# Margin comments on the stability window of a solid electrolyte

**The statement under comment.** *A compound p that exchanges a metal M with an electrode at potential $E$ is stable where $\Phi=G-n_M\mu_M$ places it on the lower hull in the M-free composition space. Each limit set by a reaction is $E=-\Delta G/(zF\,\Delta n_M)$.*

Premises: temperature and pressure are fixed. The finitely many phases considered have fixed stoichiometry, and their Gibbs energies add, without interface or strain terms. M is exchanged freely, while the amounts of all other elements are conserved. $E$ is the electrode potential against pure metal M at the same temperature and pressure, $z$ is the charge number of the ion $M^{z+}$, and $F>0$. All energies are molar.

## 1. "The potential fixes $\mu_M$"

Let $M \rightleftharpoons M^{z+}+z\,e^-$ be in equilibrium at the electrode and at the reference metal. With electrochemical potentials $\tilde\mu$,

$$\mu_M=\tilde\mu_{\rm ion}+z\tilde\mu_e,\qquad \mu_M^0=\tilde\mu_{\rm ion}+z\tilde\mu_e^{\rm ref}.$$

The same $\tilde\mu_{\rm ion}$ stands in both equations because the ions are taken to be in equilibrium throughout the conductor that joins the electrodes. Between leads of one material the voltage is defined by $\tilde\mu_e-\tilde\mu_e^{\rm ref}=-FE$. Subtraction gives

$$\mu_M=\mu_M^0-zFE .$$

A high potential therefore means a low chemical potential of M. The compound p touches the electrode and is assumed to share its $\mu_M$.

## 2. "$\Phi$ replaces $G$"

Let the sample take up $dn_M$ moles of M from the reference metal through the cell. The sample changes by $dG$, and the metal loses $\mu_M^0\,dn_M$. The voltage source that holds the electrode at $E$ receives the work $zFE\,dn_M$. The sum is

$$dG-\mu_M^0\,dn_M+zFE\,dn_M=dG-\mu_M\,dn_M=d\Phi ,$$

since $\mu_M$ is constant at fixed $E$. Equilibrium of the whole arrangement thus minimises $\Phi$ at fixed amounts of the other elements.

Formation energies can replace the $G_i$. Let phase $i$ contain $n_i$ atoms of M and $b_{ik}$ atoms of each other element $k$ per formula unit, and let $g_i$ be its Gibbs energy of formation from the elements. Then $G_i=g_i+n_i\mu_M^0+\sum_k b_{ik}\mu_k^0$, and

$$\Phi_i=\varphi_i+\sum_k b_{ik}\mu_k^0,\qquad \varphi_i=g_i+n_i zFE .$$

The last sum in $\Phi_i$ adds up to the same total for all mixtures with the same M-free content. It cancels when they are compared, so $\varphi$ suffices.

## 3. "The hull lies in the M-free composition space"

For given amounts $B_k$ of the conserved elements, the task is to minimise $\sum_i\xi_i\varphi_i$ subject to $\xi_i\ge0$ and $\sum_i\xi_i b_{ik}=B_k$. Consider first the phases with $N_i=\sum_k b_{ik}>0$. Put $N=\sum_k B_k$, $w_i=\xi_iN_i/N$ and $x_{ik}=b_{ik}/N_i$. The task becomes

$$\text{minimise}\ \sum_i w_i\,\frac{\varphi_i}{N_i}\quad\text{with}\quad w_i\ge0,\ \ \sum_i w_i=1,\ \ \sum_i w_i x_{ik}=\frac{B_k}{N}.$$

This minimum over weighted averages is the lower convex hull of the points $(x_i,\varphi_i/N_i)$. The normalisation is therefore per M-free atom, and M atoms are not counted in it.

Pure M has $N_i=0$ and gives no point in this space. Its $\varphi$ is $zFE$ per mole, and no conservation condition limits its amount. For $E<0$, adding metal lowers $\Phi$ without bound: M plates out. Hence $E\ge0$ is a separate condition, which the hull does not show.

## 4. "Each limit is a reaction voltage"

Compare one formula unit of p with a mixture r of other phases that has the same M-free content. Write $g_r$, $n_r$ and $\varphi_r$ for the totals of the mixture. The reaction

$$\mathrm p+\Delta n\,\mathrm M\to \mathrm r,\qquad \Delta n=n_r-n_p,\qquad \Delta G_r=g_r-g_p$$

takes M from the pure metal. The advantage of r over p is

$$D_r(E)=\varphi_p-\varphi_r=-\Delta G_r-\Delta n\,zFE .$$

Compound p is on the hull when $D_r\le0$ for every r. A mixture that keeps a fraction of p adds no condition, because its advantage is the decomposed fraction times some $D_r$. For $\Delta n\neq0$ the line $D_r$ vanishes at

$$E_r=-\frac{\Delta G_r}{zF\,\Delta n}.$$

The sign of $\Delta n$ decides what this voltage means:

- $\Delta n>0$ (p takes up M): $D_r\le0$ requires $E\ge E_r$.
- $\Delta n<0$ (p gives off M): $D_r\le0$ requires $E\le E_r$.
- $\Delta n=0$: $D_r\le0$ requires $\Delta G_r\ge0$, whatever $E$ is.

If the third condition holds for all its reactions, the window is

$$\max\Big(0,\ \max_{\Delta n>0}E_r\Big)\ \le E\le\ \min_{\Delta n<0}E_r ,$$

and it is empty if the left side exceeds the right. Reversing a reaction changes the signs of both $\Delta G_r$ and $\Delta n$, so $E_r$ stays the same. The upper limit may therefore also be computed from the reaction in which the decomposition products take up M and form p.

## 5. "It suffices to try a few mixtures"

At fixed $E$, $D_r$ is linear in the amounts $\xi_i$. The allowed amounts form a bounded polytope, because every $N_i$ is positive. The maximum of a linear function on it is reached at a corner. At a corner, the M-free composition vectors of the phases present are linearly independent. With $K$ conserved elements, mixtures of at most $K$ phases are therefore enough.

## 6. "Use the neighbouring phases, not the final products"

Let p take up $\Delta n_1$ of M at voltage $E_1$ to form r₁, and let r₁ take up $\Delta n_2$ at $E_2<E_1$ to form r₂, with both amounts positive. Reaction energies add, so the direct reaction from p to r₂ has

$$E_{12}=-\frac{\Delta G_1+\Delta G_2}{zF(\Delta n_1+\Delta n_2)}=\frac{\Delta n_1E_1+\Delta n_2E_2}{\Delta n_1+\Delta n_2}<E_1 .$$

The direct reaction to the M-rich end products thus gives too low a limit. The maximum in comment 4 selects the first step.

## 7. "A binary compound has the window from 0 to its formation voltage"

Let M, X and $M_aX$ be the phases considered, with formation energy $\Delta G_f<0$ per formula unit. The one competitor containing X is X itself, with $\Delta n=-a$ and $\Delta G_r=-\Delta G_f$. No uptake reaction exists, so plating sets the lower limit:

$$0\le E\le-\frac{\Delta G_f}{a\,zF}.$$

The divisor $a$ makes this the formation energy per M atom. A further phase $M_bX$ adds a competitor with $\Delta n=b-a$, which can narrow the window.

## 8. "Outside the window the decomposition energy is piecewise linear"

Define the decomposition energy per mole of p as $D(E)=\max_rD_r(E)$. It is positive where p can lower $\Phi$ by decomposing. Inside the window it is zero or negative, and there its magnitude is the depth of p below the hull of its competitors.

As the maximum of finitely many straight lines, $D$ is piecewise linear and convex. Its slope is $-zF\,\Delta n$, with $\Delta n$ taken from the leading reaction. Convexity means that the slope cannot fall as $E$ rises, so the uptake $\Delta n$ cannot fall as $E$ is lowered. At a lower limit $E_{\rm lo}$ set by a reaction $D$ vanishes, and integration of the slope gives

$$D(E)=zF\int_E^{E_{\rm lo}}\Delta n(E')\,dE',\qquad 0\le E\le E_{\rm lo}.$$

## 9. Illustration: Li₃PS₄

Here M is Li and $z=1$. The model admits the phases Li, P, S, Li₂S, Li₃P, P₂S₅ and Li₃PS₄, with P₂S₅ as its one P–S compound. All formation energies are assumed parameters, so the voltages below belong to the model:

- Li₂S: −425 kJ/mol
- Li₃P: −320 kJ/mol
- P₂S₅: −210 kJ/mol
- Li₃PS₄: −810 kJ/mol

The Li-free content of Li₃PS₄ is PS₄, with sulfur fraction 4/5. P and Li₃P lie at 0, P₂S₅ at 5/7, and S and Li₂S at 1. By comment 5 two phases suffice, and they must lie on opposite sides of 4/5. This leaves three times two mixtures:

| Mixture r | $\Delta n$ | $\Delta G_r$ (kJ/mol) | $E_r$ (V) |
|---|---|---|---|
| P + 4 Li₂S | 5 | -890.0 | 1.84 |
| Li₃P + 4 Li₂S | 8 | -1210.0 | 1.57 |
| ½ P₂S₅ + 3/2 S | −3 | 705.0 | 2.44 |
| P + 4 S | −3 | 810.0 | 2.80 |
| ½ P₂S₅ + 3/2 Li₂S | 0 | 67.5 | none |
| Li₃P + 4 S | 0 | 490.0 | none |

Both reactions with $\Delta n=0$ have $\Delta G_r>0$ and permit a window. The larger of the two uptake voltages and the smaller of the two release voltages give

$$\mathrm{Li_3PS_4+5\,Li\to P+4\,Li_2S}\quad\text{(lower limit)},$$

$$\mathrm{Li_3PS_4\to \tfrac12P_2S_5+\tfrac32S+3\,Li}\quad\text{(upper limit)}.$$

The model compound is stable from 1.84 V to 2.44 V against Li, a width of 0.591 V. The direct reaction to Li₃P would have put the lower limit at 1.57 V, which is too low, as comment 6 requires.

Phosphorus takes up lithium, P + 3 Li → Li₃P, below 1.11 V. This voltage marks the kink of $D$ on the reduction side:

| Range of $E$ | Leading products | Slope of $D$ |
|---|---|---|
| 0 to 1.11 V | Li₃P + 4 Li₂S | $-8F$ |
| 1.11 V to 1.84 V | P + 4 Li₂S | $-5F$ |
| above 2.44 V | ½ P₂S₅ + 3/2 S | $+3F$ |

At the potential of lithium metal, $E=0$, the decomposition energy is 1210.0 kJ per mole of Li₃PS₄. The integral of comment 8 gives the same value from its two steps, $F[8E_{\rm P}+5(E_{\rm lo}-E_{\rm P})]$, where $E_{\rm P}$ is the voltage of the kink. At 4.0 V the compound lies beyond its upper limit, and $D=3F(E-E_{\rm hi})$, with $E_{\rm hi}$ the upper limit, amounts to 452.8 kJ/mol.

The decomposition energy climbs more steeply below the stability window than above it, and most steeply below the kink at 1.11 V. The curve shows $D(E)$ per mole of Li₃PS₄ with the assumed formation energies held fixed. Between the two limits it lies below zero, where the compound is stable.

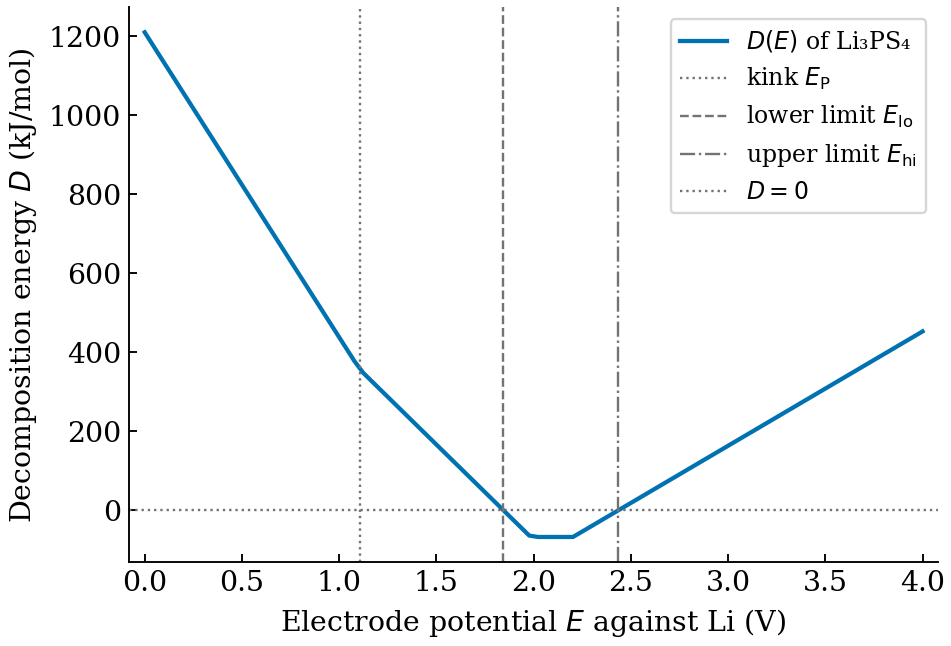

Li₂S on its own has the upper limit 2.20 V by comment 7, which is below that of Li₃PS₄. The difference follows from the fifth row of the first table: replacing 3/2 Li₂S by 3/2 S and 3 Li gives

$$E_{\rm hi}=E_{\rm Li_2S}+\frac{\Delta G_5}{3F}.$$

The energy that binds Li₂S and P₂S₅ into Li₃PS₄ thus raises the oxidation limit by 0.233 V in this model.